\section*{Hot-electron life and electroluminescence of a p-GaN gate transistor}

\textbf{Result.} Under the premises below, life $t$, drain current $I$ and emission intensity $L$, taken at the same field and temperature, obey
\begin{equation}\label{eq:law}
tI=C\left(\frac{L}{AI}\right)^{-m},\qquad m=\frac{E_a}{E_l},
\end{equation}
with constants $A$ and $C$. Pairing emission at temperature $T_1$ with life at $T_2$, at equal field, replaces $m$ by $m\lambda_1/\lambda_2$, where $\lambda_i$ is the mean free path at $T_i$.

\textbf{Premises.} A model normally-off p-GaN gate transistor conducts at moderate gate bias without hole injection, and its light comes from hot channel electrons. With peak field $F$ and elementary charge $q$, the emission and the defect activation rate are
\begin{equation}\label{eq:rates}
L=AI\,e^{-E_l/(q\lambda F)},\qquad R=BI\,e^{-E_a/(q\lambda F)}.
\end{equation}
The thresholds $E_l$, $E_a$, the prefactors $A$, $B$ and the defect number $N$ at failure are independent of field, current and channel temperature $T$. Stress is steady, so $t=N/R$; define $C=N/B$. Creation and absorption of optical phonons with energy $\hbar\omega$ and Bose occupation $n$ set $1/\lambda=(2n+1)/\lambda_0$, that is,
\begin{equation}\label{eq:path}
\lambda(T)=\lambda_0\tanh\frac{\hbar\omega}{2k_BT}.
\end{equation}
The assumed parameters are $E_l=2$~eV, $E_a=3$~eV, $\lambda_0=3$~nm and $\hbar\omega=90$~meV.

\textbf{Wrong attempt.} Record emission at $T_1=300$~K and life at $T_2=450$~K over the same fields, and form the slopes
\begin{equation}
s_L=-\frac{d\ln(L/I)}{d(1/F)},\qquad s_t=\frac{d\ln(tI)}{d(1/F)}.
\end{equation}
Keep one mean free path for both sets:
\begin{equation}\label{eq:wrong}
s_L=\frac{E_l}{q\lambda},\quad s_t=\frac{E_a}{q\lambda}
\quad\Rightarrow\quad m=\frac{s_t}{s_L}\qquad\mbox{(wrong)}.
\end{equation}
The model's data then give the wrong exponent 1.72. Let $t_s$ be the life at $T_2$ and $F_s=0.2$~V/nm. Extrapolating the pooled power law to the emission at $T_1$ and $F_0=0.1$~V/nm, at equal current, gives the wrong life $441\,t_s$.

\textbf{Symptom.} The fitted exponent depends on the temperature of the life test: it is 1.50 at 300~K, 1.60 at 375~K and 1.72 at 450~K, although $E_a/E_l$ is constant. Moreover, at $F_s$ the yield $L/I$ at $T_2$ is 0.598 times that at $T_1$, whereas a fixed $\lambda$ requires equal yields.

\textbf{Faulty line.} Equation~(\ref{eq:wrong}) cancels two different lengths. By Eq.~(\ref{eq:path}), $\lambda_1=2.82$~nm and $\lambda_2=2.46$~nm. The slopes are $s_L=E_l/(q\lambda_1)$ and $s_t=E_a/(q\lambda_2)$, so their ratio is
\begin{equation}\label{eq:apparent}
m'=m\,\frac{\lambda_1}{\lambda_2}.
\end{equation}

\textbf{Mended derivation.} Take both quantities at one field and temperature, and put $x=1/[q\lambda(T)F]$. Equation~(\ref{eq:rates}) and $t=N/R$ give
\begin{equation}
\ln\frac{L}{AI}=-E_lx,\qquad \ln\frac{tI}{C}=E_ax.
\end{equation}
Eliminating $x$ proves Eq.~(\ref{eq:law}). Since $\lambda$ drops out together with $F$, pairs from different temperatures lie on one curve, provided each pair shares its temperature. Emission recorded at $T_1$ is converted to $T_2$, at equal field, by
\begin{equation}
\left(\frac{L}{AI}\right)_{T_2}=\left(\frac{L}{AI}\right)_{T_1}^{\lambda_1/\lambda_2}.
\end{equation}

\textbf{Size of the error.} The model's exponent is $m=1.50$, so $m'$ is 14.5\% too high. Given the emission at $T_1$ and $F_0$, the pooled law $tI=C(L/AI)^{-m'}$ returns $C\exp[E_a/(q\lambda_2F_0)]$, which belongs to $T_2$. At equal current, therefore,
\begin{equation}
\frac{t_{\mathrm{wrong}}}{t}=\exp\left[\frac{E_a}{qF_0}\left(\frac{1}{\lambda_2}-\frac{1}{\lambda_1}\right)\right].
\end{equation}
Because $\lambda_2<\lambda_1$, this ratio exceeds one and grows as $F_0$ falls. The model's correct life at $T_1$ and $F_0$ is $94.3\,t_s$; the wrong attempt overestimates it by a factor of 4.68.

The gap between the pooled law and the correct life at $T_1=300$~K widens as the emission yield at $T_1$ falls with the field, because on logarithmic axes the two are straight lines of slopes $-m'=-1.72$ and $-m=-1.50$. Both are drawn at equal current and in units of $t_s$, and the pooled line is really the life at $T_2=450$~K. It lies too high by a factor of 2.16 already at $F_s$, near the right edge, and by 4.68 at the marked yield for $F_0=0.1$~V/nm.

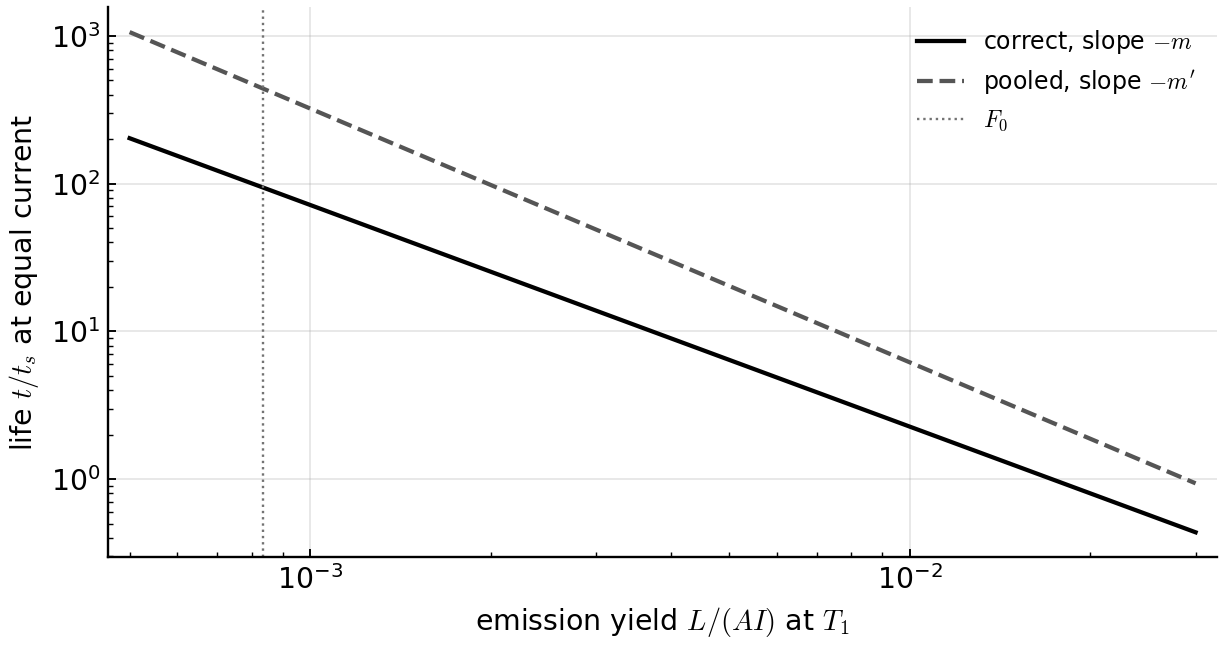

